Through-silicon via capacitance: the silicon as a perfect return electrode

1. The result and the assumption

Geometry: metal of radius a, liner from a to b, depleted silicon from b to d, neutral silicon from d to a coaxial ohmic contact at radius D. Length L, end effects left out. The silicon is p-type with uniform acceptor density N. ε_l and ε_s are the absolute permittivities of liner and silicon.

High-frequency capacitance:

C = 2πL / [ln(b/a)/ε_l + ln(d/b)/ε_s]

"High-frequency" means that minority carriers do not follow the signal, while holes do.

Assumption examined: the neutral silicon between d and D is an equipotential, so the whole signal voltage drops between a and d. It is dropped here by giving this silicon a finite conductivity σ.

2. Where it enters

Other premises: the depletion edge is sharp, the metal is an equipotential, the liner is lossless, and liner and interface charge do not vary with the signal.

Let Q be the metal charge that is balanced by depleted acceptors:

Q = qNπL(d² − b²)

Gauss's law gives the outward field in the depleted silicon:

E(r) = qN(d² − r²)/(2ε_s r), b < r < d

Integration from b to d gives the silicon band bending:

ψ = (qN/2ε_s) [d² ln(d/b) − (d² − b²)/2]

The liner voltage is Q ln(b/a)/(2πε_l L). Apart from a constant offset, the voltage between metal and depletion edge is

V = Q ln(b/a)/(2πε_l L) + ψ

Differentiate both V and Q with respect to d:

dV/dQ = [ln(b/a)/ε_l + ln(d/b)/ε_s]/(2πL) = 1/C

This is the voltage up to d. Calling it the terminal voltage is the step that uses the assumption: it sets the signal drop from d to D to zero.

3. Dropping the assumption

Convention: signals vary as exp(iωt), and the terminal admittance is Y = G + iωC_eff, with C_eff the parallel equivalent capacitance.

The neutral silicon has uniform σ and no static field. Diffusion current is left out, and the fields are quasi-static. The total current I, conduction plus displacement, is then the same through every cylinder:

I = 2πrL(σ + iωε_s)E, d < r < D

Integrating E from d to D gives the series impedance

Z = ln(D/d)/[2πL(σ + iωε_s)] = R/(1 + iωτ)

R = ln(D/d)/(2πLσ), τ = ε_s/σ

The static field vanishes at d, so the small motion of the edge adds no first-order voltage. The liner and depletion layer therefore keep their impedance 1/(iωC), in series with Z:

Y = iωC/[1 + iωRC/(1 + iωτ)]

Expand the factor multiplying iωC to second order in ω:

Y/(iωC) = 1 − iωRC − ω²RC(τ + RC) + …

The first-order term is a loss: it gives G = ω²RC². The first correction to the capacitance is the second-order term:

C_eff ≈ C [1 − ω²RC(τ + RC)]

The sign is negative. Both the charging time RC and the dielectric relaxation time τ enter.

4. The sum of all orders

Put S = τ + RC. Separating real and imaginary parts of Y gives, within the same model,

C_eff/C = 1 − ω²RC·S/(1 + ω²S²)

G = ω²RC²/(1 + ω²S²)

The leading term overstates the capacitance drop by the factor 1 + ω²S². It is therefore a small-ωS formula.

For ω → ∞, C_eff → Cτ/S. This is C in series with the geometric capacitance of the neutral silicon, τ/R = 2πLε_s/ln(D/d).

5. Size for a polymer-lined via

Given geometry: a = 4 µm, liner thickness 1 µm, L = 50 µm, D = 25 µm. Signal frequency: 1 GHz.

Assumed model parameters: relative permittivities 2.7 (polymer) and 11.7 (silicon), N = 10¹⁵ cm⁻³, hole mobility 450 cm²/(V s), band bending ψ = 0.5 V. The numbers below belong to this model.

Step 1, depletion edge. With x = d/b, the band-bending formula becomes

x² ln x − (x² − 1)/2 = 2ε_sψ/(qNb²)

Its root above 1 gives d = 5.78 µm.

Step 2, capacitance with the assumption kept. C = 29.2 fF. The liner alone would give 33.7 fF.

Step 3, silicon path. σ = qNμ = 7.21 S/m, with μ the hole mobility. Hence R = 646 Ω, RC = 18.9 ps and τ = 14.4 ps.

Step 4, correction. The leading term lowers the capacitance by 2.48 %. The full expression gives 2.38 %, so C_eff = 28.6 fF.

The same via at three frequencies:

Frequency (GHz) | leading drop (%) | full drop (%)
0.1 | 0.0248 | 0.0248
1 | 2.48 | 2.38
10 | 248 | 46.2

In the last row the leading term exceeds the whole capacitance, so the expansion cannot be used there. The full drop stays below its high-frequency limit RC/S, here 56.8 %.

Up to what frequency can the leading term stand in for the full expression? The plot shows both fractional drops against signal frequency for the model via in depletion, with ψ held at 0.5 V. They nearly coincide at low frequency, but at ωS = 1, which is 4.78 GHz here, the leading term is already twice the full drop, and beyond that it keeps rising while the full drop levels off towards RC/S.

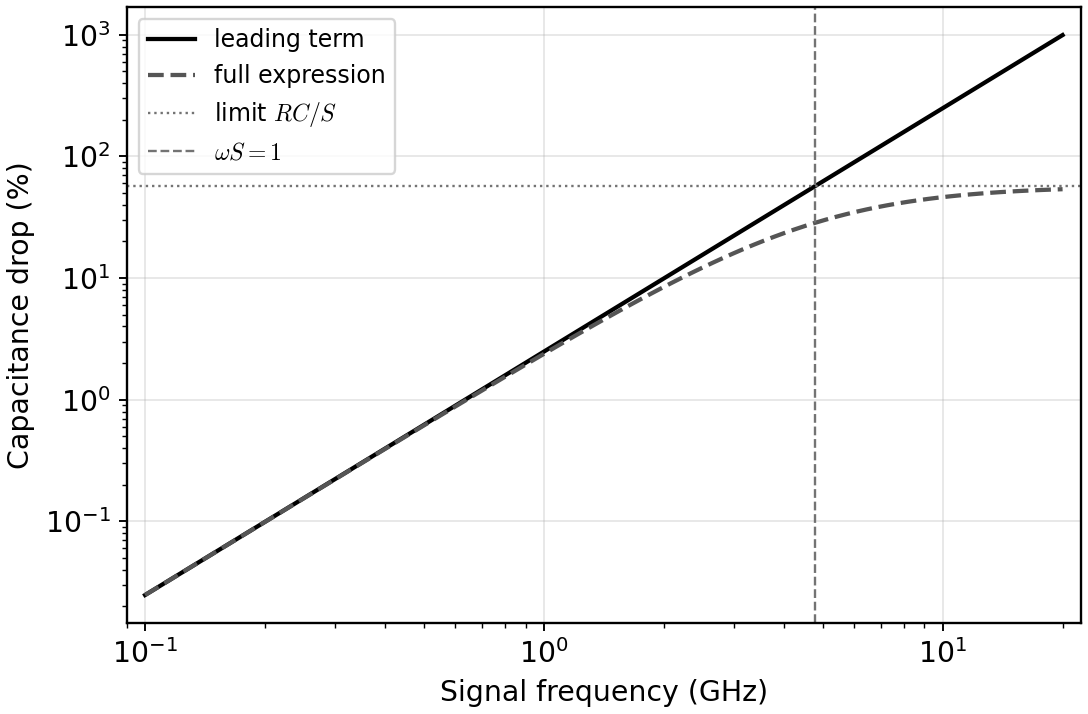

6. Effect on the capacitance swing

In accumulation, treat the added holes as a thin sheet at r = b. Then d → b, and C becomes the liner value

C_l = 2πLε_l/ln(b/a)

The neutral silicon now starts at b, so R rises to ln(D/b)/(2πLσ). Both R and C are larger than in depletion. The leading fractional drop, ω²RC(τ + RC), is therefore larger too.

At 1 GHz the full expression gives a drop of 3.42 % in accumulation, against 2.38 % in depletion. The larger capacitance loses the larger fraction, so the swing between the two states shrinks:

Equipotential silicon: 4.41 fF
Conducting silicon: 3.95 fF

The swing falls by 10.3 %, a larger fraction than either capacitance loses. Reading d from C_eff with the equipotential formula would carry this error into the inferred depletion width.

7. A frequency limit for a chosen error

Let p be the permitted fractional drop, with p < RC/S. Set the full drop equal to p and solve for ω:

ω² = p/[S(RC − pS)]

For p = 1 %, the model via in depletion reaches the limit at 0.640 GHz. Below this frequency the drop is smaller than p, because ω²/(1 + ω²S²) rises with ω.

At fixed d, D and σ, a lower liner permittivity reduces C and leaves R and τ unchanged. It therefore reduces the leading fractional correction as well as the capacitance.